# False alarms and sensor limits for many charts

## The tool alarm rate

**Student:** My furnace has 24 temperature and flow channels, each charted with limits at 3 standard deviations. With Gaussian readings, one such chart gives a false alarm once in 370 wafers on average. Why should I widen limits that are already so far out?

**Lecturer:** Because the tool alarms when any one chart signals. Fix the premises first. The model furnace processes one wafer at a time, and each of its $m$ channels returns one reading $X_i$ per wafer. In control, $X_i$ is Gaussian with known mean $\mu_i$ and known standard deviation $\sigma_i$. Readings are independent between channels and between wafers. Chart $i$ signals when $|X_i-\mu_i|>w_i$.

Write $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$ and $Q(k)=\int_k^\infty\varphi(z)\,dz$. With half-widths $w_i=k\sigma_i$, each chart has the false-alarm probability $a=2Q(k)$ per wafer. A wafer passes when all $m$ charts stay quiet, so the tool's false-alarm probability per wafer, its family-wise rate, is

$$A=1-(1-a)^m. \tag{1}$$

Count wafers up to and including the first alarm. That count equals $j$ with probability $A(1-A)^{j-1}$, so the mean in-control run length is

$$L=\sum_{j=1}^{\infty}jA(1-A)^{j-1}=\frac1A. \tag{2}$$

Your limits give $a$ = 0.00270, $A$ = 0.0628 and $L$ = 15.9 wafers.

## Dimensions

**Student:** Some channels read kelvin and others cubic centimetres per second. How can one number set all their limits?

**Lecturer:** A probability cannot change with the choice of units. Once the mean is subtracted, a channel is described by $w_i$ and $\sigma_i$, which have the same dimension, so its false-alarm probability is a function of $w_i/\sigma_i$. Giving all channels the same ratio $k$ shares the false alarms equally. The cycle time $\tau$ converts wafers into time: false alarms are on average $\tau L$ apart. For an assumed $\tau$ of 180 s, that is 0.796 hours.

**Student:** That still leaves two pure numbers, $m$ and $a$, and dimensions cannot combine them.

**Lecturer:** Equation (1) combines them. Define

$$\lambda=-\ln(1-a),\qquad x=m\lambda,\qquad\text{so that}\qquad A=1-e^{-x}. \tag{3}$$

Every pair $(m,a)$ falls on this single curve. For unequal independent charts the quiet probabilities still multiply, and $x=\sum_i\lambda_i$. Your furnace has $x$ = 0.0649.

## Few charts and many charts

**Student:** I would simply add the probabilities and write $A=ma$.

**Lecturer:** The sum counts a wafer twice when two charts signal on it, so it is an upper bound, $A\le ma$. For $ma\ll1$, expand (1) by the binomial theorem and take the reciprocal:

$$A=ma\left[1-\frac{(m-1)a}{2}+O(m^2a^2)\right],\qquad L=\frac1{ma}+\frac{m-1}{2m}+O(ma).$$

The correction to $A$ subtracts $a^2$ for each of the $m(m-1)/2$ pairs. Your sum predicts a run length of 15.43 wafers. The correction raises it to 15.91, against 15.92 from (2).

In the opposite regime, $x\gg1$, the geometric series gives

$$L=\frac1{1-e^{-x}}=1+e^{-x}+O(e^{-2x}).$$

The run length then approaches one wafer exponentially as charts are added.

**Student:** Where does one regime hand over to the other?

**Lecturer:** Define the crossover as the point where the asymptotes $A=x$ and $A=1$ meet. That is $x=1$, where the true rate is $1-1/e$. Since $\lambda=a+a^2/2+\dots$, the crossover count is

$$m_c=\frac1\lambda=\frac1a-\frac12+O(a).$$

Your limits give $m_c$ = 370, so 24 channels lie on the linear side.

## Meeting a target

**Student:** Suppose I want $A$ = 0.002, one false alarm in 500 wafers. With this many charts, surely I can divide by $m$.

**Lecturer:** The division is justified by small $A$, and large $m$ does not justify it. Solve (1) for $a$:

$$a=1-(1-A)^{1/m}=1-e^{-x/m},\qquad x=-\ln(1-A). \tag{4}$$

For small $A$ at any $m$, the binomial series gives

$$a=\frac Am\left[1+\frac{m-1}{2m}A+O(A^2)\right].$$

Your target requires $a$ = 8.341 × 10⁻⁵, while $A/m$ = 8.333 × 10⁻⁵. The relative excess is 0.096 percent.

Now hold $A$ fixed and let $m$ grow. Expanding the exponential in (4) gives

$$a=\frac xm\left[1-\frac{x}{2m}+O\!\left(\frac{x^2}{m^2}\right)\right].$$

The ratio of $a$ to $A/m$ therefore tends to $x/A$, which exceeds one. At $A=1/2$ the ratio is 1.37 for your channel count, and its limit is $2\ln2$ = 1.39.

**Student:** Those are series. Can you bracket the answer?

**Lecturer:** Combine $A\le ma$ with $1-e^{-y}\le y$, taking $y=x/m$:

$$\frac Am\le a\le\frac xm.$$

Equation (4) has two crossovers. Near $x=1$, $x$ separates from $A$ and the bracket opens. Near $x=m$, the upper bound reaches one and $a$ saturates, with the remainder $1-a=e^{-x/m}$.

## From probability to sensor limits

**Student:** If $a$ must fall in proportion to $1/m$, I expect the limits to become enormous.

**Lecturer:** Examine $a=2Q(k)$ at both ends. For small $k$, integrate the Taylor series of $\varphi$ from $-k$ to $k$:

$$1-a=\sqrt{\frac2\pi}\,k\left[1-\frac{k^2}{6}+O(k^4)\right].$$

For $mk^2\ll1$, the chance that a wafer passes is then $(2/\pi)^{m/2}k^m\,[1-mk^2/6+\dots]$.

For large $k$, use $\varphi'=-z\varphi$ and integrate by parts twice:

$$Q(k)=\varphi(k)\left(\frac1k-\frac1{k^3}\right)+3\int_k^\infty\frac{\varphi(z)}{z^4}\,dz.$$

The last term lies between zero and $3\varphi(k)/k^5$, so

$$a=\sqrt{\frac2\pi}\,\frac{e^{-k^2/2}}{k}\left[1-\frac1{k^2}+O(k^{-4})\right]. \tag{5}$$

A single chart crosses over near $k=1$, where the expansion parameters $k^2$ and $k^{-2}$ are equal. The tool crosses over at $x=1$, that is at $2Q(k)=1-e^{-1/m}$, which for your furnace means $k$ = 2.05.

**Student:** Equation (5) gives $a$ from $k$. I need the reverse.

**Lecturer:** Square it, take logarithms and define $u=\ln[2/(\pi a^2)]$:

$$u=k^2+\ln k^2+\frac{2}{k^2}+O(k^{-4}). \tag{6}$$

For large $u$ the first approximation is $k^2=u$ and the second is $k^2=u-\ln u$. The second gives $\ln k^2=\ln u-(\ln u)/u+\dots$, and putting that back into (6) yields

$$k^2=u-\ln u+\frac{\ln u-2}{u}+O\!\left(\frac{\ln^2u}{u^2}\right). \tag{7}$$

For your target, $u$ = 18.33. Keeping one, two and three terms gives $k$ = 4.282, 3.927 and 3.934. Solving $2Q(k)=a$ numerically gives 3.934.

**Student:** And where is $m$ in that?

**Lecturer:** In $u$. For $x\ll m$, equation (4) gives

$$u=2\ln m+2\ln\frac1x+\ln\frac2\pi+O\!\left(\frac xm\right).$$

To leading order, then, $k\sim\sqrt{2\ln(m/x)}$: the limits grow as the square root of a logarithm. The channel count and the target contribute equally to $u$ at $m=1/x$, which is 499 for your target. Your furnace lies below that crossover, so the target contributes more.

The channel count $m$ runs along a logarithmic axis in the plot, which shows the limit $k$ that holds the tool at $A$ = 0.002 for independent channels. The limit rises only from 3.09 for one chart to 3.93 for your 24 and 4.93 for 2400. The first term of (7) alone has this slow growth but lies too high throughout, while two terms already fall almost on the numerical curve.

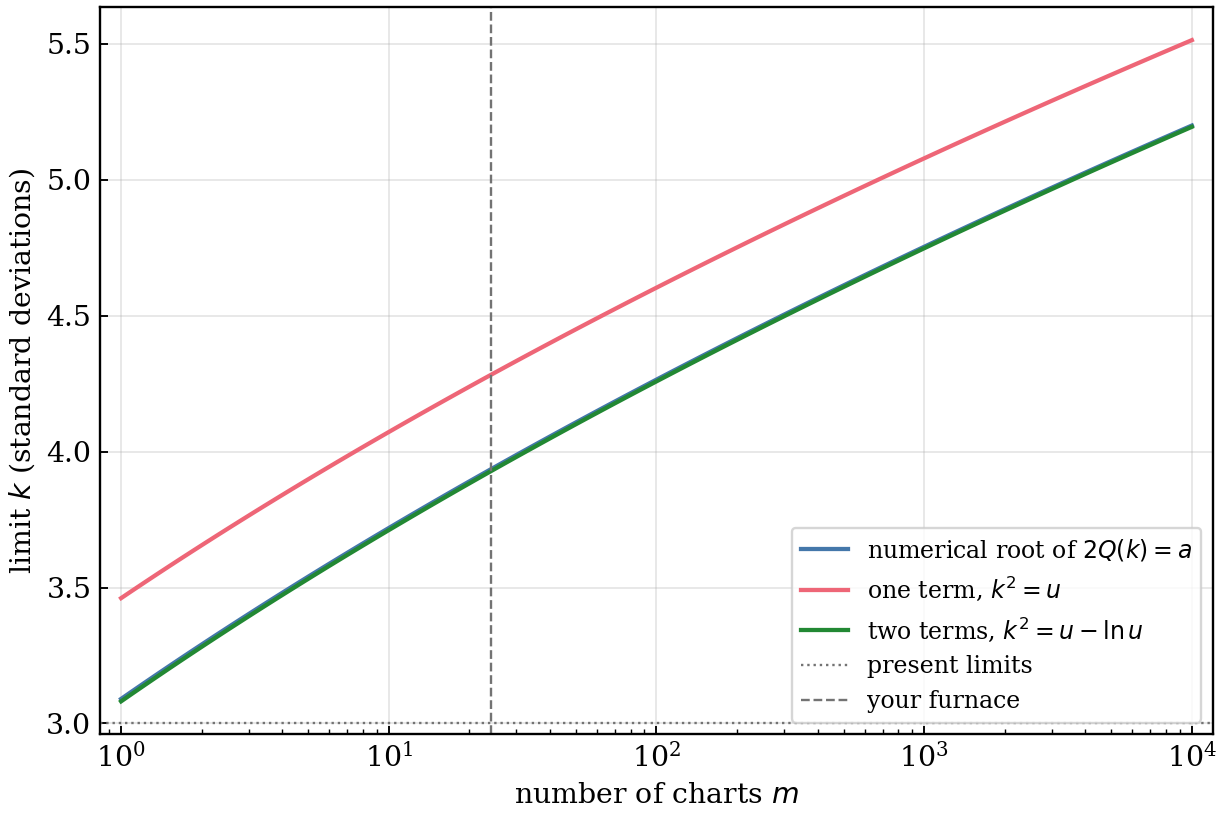

Doubling $m$ adds $2\ln2$ to $u$ at this order. By (6), $du/dk^2=1+k^{-2}+\dots$, so $k^2$ rises by about $2\ln2\,(1-k^{-2})$. That estimate is 1.30, and the numerical roots give 1.31.

The table compares keeping your present limits with holding the target.

| $m$ | $A$ at $k$ = 3 | $L$ at $k$ = 3 | $k$ for the target, numerical | $k$ for the target, from (7) |
|---|---|---|---|---|
| 1 | 0.00270 | 370 | 3.090 | 3.088 |
| 24 | 0.0628 | 15.9 | 3.934 | 3.934 |
| 240 | 0.477 | 2.09 | 4.456 | 4.456 |
| 2400 | 0.9985 | 1.002 | 4.927 | 4.927 |

## The cost in detection

**Student:** Wider limits must also hide real faults.

**Lecturer:** Let one channel's mean shift by $\delta\sigma_i$, with $\delta>0$ and the variance unchanged. Its chart signals with probability

$$p=Q(k-\delta)+Q(k+\delta).$$

For small shifts the odd powers cancel, and $Q''(k)=k\varphi(k)$ gives $p=a+k\varphi(k)\delta^2+O(\delta^4)$.

For large shifts, write the miss probability as $1-p=Q(\delta-k)-Q(\delta+k)$. By (5), the second term is smaller than the first by a factor of order $e^{-2k\delta}$, and for $\delta-k\gg1$

$$1-p=\frac{\varphi(\delta-k)}{\delta-k}\left[1-\frac1{(\delta-k)^2}+\dots\right].$$

The crossover is at $\delta=k$, where $p=1/2+Q(2k)$. Widening the limits moves it from 3 to 3.93 standard deviations. For an assumed persistent shift of $\delta$ = 2, the mean wait $1/p$ for that chart to signal grows from 6.30 to 37.7 wafers.

## Correlated channels

**Student:** If the channels share a disturbance, equation (1) loses its premise.

**Lecturer:** Two bounds survive any dependence between channels. The tool alarm includes the alarm of any one chart and is the union of all $m$, so

$$a\le A\le\min(1,ma). \tag{8}$$

For a definite model, keep the wafers independent, so that (2) still holds, and write

$$\frac{X_i-\mu_i}{\sigma_i}=\sqrt\rho\,C+\sqrt{1-\rho}\,E_i,\qquad 0\le\rho<1.$$

Here $C$ and the $E_i$ are independent standard Gaussians, so every pair of channels has correlation $\rho$. Given $C=c$, the charts are independent, and each stays quiet with probability

$$g(c)=Q\!\left(\frac{-k-\sqrt\rho\,c}{\sqrt{1-\rho}}\right)-Q\!\left(\frac{k-\sqrt\rho\,c}{\sqrt{1-\rho}}\right).$$

Averaging over $C$ gives

$$A(\rho)=1-\int_{-\infty}^{\infty}\varphi(c)\,g(c)^m\,dc. \tag{9}$$

**Student:** Then a small correlation should change $A$ at first order.

**Lecturer:** The first order vanishes. Expansion gives $g=1-a-\rho k\varphi(k)(c^2-1)+O(\rho^2)$. The mean of $g$ is $1-a$ for every $\rho$, because each channel remains a standard Gaussian. Expand $g^m$ about that mean: the linear term averages to zero, and the quadratic term brings in the variance of $g$. Since $C^2$ has variance 2,

$$A(\rho)=A(0)-m(m-1)(1-a)^{m-2}k^2\varphi(k)^2\rho^2+O(\rho^3).$$

At your target limits, the leading relative decrease is $\rho^2$ times 0.129.

At the other end, put $\varepsilon=\sqrt{1-\rho}$. All charts stay quiet when

$$-k-\varepsilon\min_iE_i\le\sqrt\rho\,C\le k-\varepsilon\max_iE_i.$$

By symmetry, each edge moves inward on average by $\varepsilon e_m$, where

$$e_m=m\int_{-\infty}^{\infty}z\,\varphi(z)\,[1-Q(z)]^{m-1}\,dz$$

is the mean of the largest $E_i$, here 1.95. The density of $C$ at either edge is $\varphi(k)$ to leading order, so

$$A(\rho)=a+2\varphi(k)\,e_m\sqrt{1-\rho}+O(1-\rho).$$

Define the crossover to single-chart behaviour as the point where this correction equals $a$. It lies at $1-\rho=[a/(2\varphi(k)e_m)]^2$, which is 0.0152 at your target limits. For assumed correlations of 0.5 and 0.9, equation (9) gives $A$ = 0.00175 and 5.75 × 10⁻⁴, both below the target.

## The limits for the furnace

**Student:** So what do I enter for the 24 channels?

**Lecturer:** With independent channels, use $k$ = 3.93. For an assumed temperature standard deviation of 0.2 K, the model's half-width grows from 0.600 K to 0.787 K. For an assumed flow standard deviation of 0.05 cm³/s, it grows from 0.150 cm³/s to 0.197 cm³/s. Widening the limits by 31.1 percent lengthens the mean time between false alarms from 0.796 hours to 25 hours.

**Student:** And if I do not know the correlations?

**Lecturer:** Set $a=A/m$, which gives $k$ = 3.9346 in place of 3.9344. By (8), the tool rate then cannot exceed the target, whatever the dependence between channels. With Gaussian readings of known mean and variance, and independent, identically distributed wafers, equation (2) then gives a mean in-control run length of at least 500 wafers.